# Choosing one screening factor for two atoms

The KI functional corrects an approximate energy functional so that an orbital's level better represents the energy of removing an electron. A screening factor $\alpha$ scales the correction. For a filled orbital in hydrogen or helium, treated here in the local density approximation (LDA), the level is

$$\varepsilon(\alpha)=\varepsilon_{\rm LDA}+\alpha\Delta ,$$

where $\Delta$ is the full KI shift, a negative constant for each atom. The target is the LDA energy of the atom minus that of its ion, with the ion's orbitals allowed to relax.

At $\alpha=1$ the level equals this difference with the ion's orbitals frozen as they were in the atom. Hydrogen has no electron left to relax, so nothing is missed. Helium has one, and its best $\alpha$ is smaller. If each atom may have its own factor, take the two points where the curves touch zero. Suppose, though, that a single $\alpha$ must serve both.

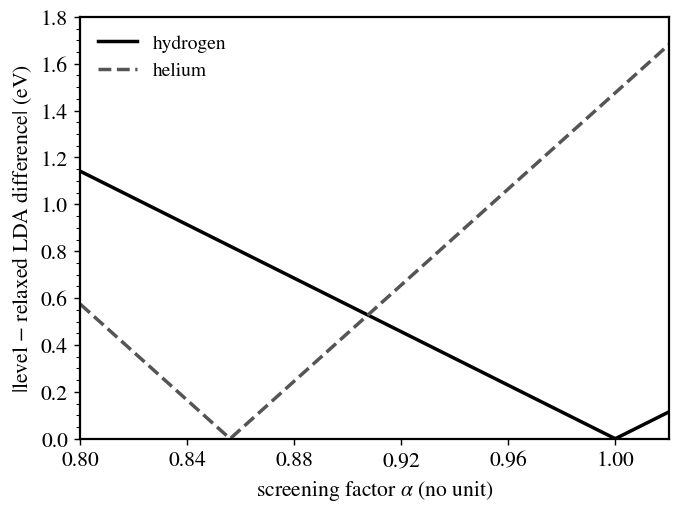

The choice now depends on what "serve both" means.

**Purpose 1: keep the larger error as small as possible.** At each $\alpha$, only the upper of the two curves counts. Follow it from the left: it descends along the solid line, then climbs along the dashed one. Its lowest point is the crossing, whose horizontal position is the setting and whose height is the error that neither atom exceeds.

The crossing lies nearer to helium's zero than to hydrogen's, and the slopes say by how much. The solid line falls by 1.14 eV between $\alpha=0.80$ and $1.00$, or 5.7 eV per unit of $\alpha$. The dashed line rises from about 0.45 eV at $0.90$ to 1.68 eV at $1.02$, or about 10.25 eV per unit. These slopes are the sizes of the two shifts $\Delta$. Equal errors require distances from the zeros in inverse proportion to the slopes, so the setting lies a fraction

$$\frac{5.7}{5.7+10.25}\approx 0.36$$

of the way from helium's zero to hydrogen's.

**Purpose 2: make the sum of the two errors as small as possible.** Start at the crossing and lower $\alpha$ by 0.01. Helium gains about 0.10 eV and hydrogen loses about 0.06 eV, so the sum falls. The same exchange is offered at every step until the dashed curve reaches zero; beyond that point both errors grow. The best setting is therefore helium's own, with hydrogen carrying the entire error, about 0.8 eV. Compare that with twice the height of the crossing.

A sum of absolute errors thus gives no compromise between two such lines: the atom with the larger shift decides alone. A limit on the worst error does give one, weighted by the shifts. Either way, $\alpha$ is being tuned to relaxed LDA differences, and the errors of the LDA total energies themselves remain.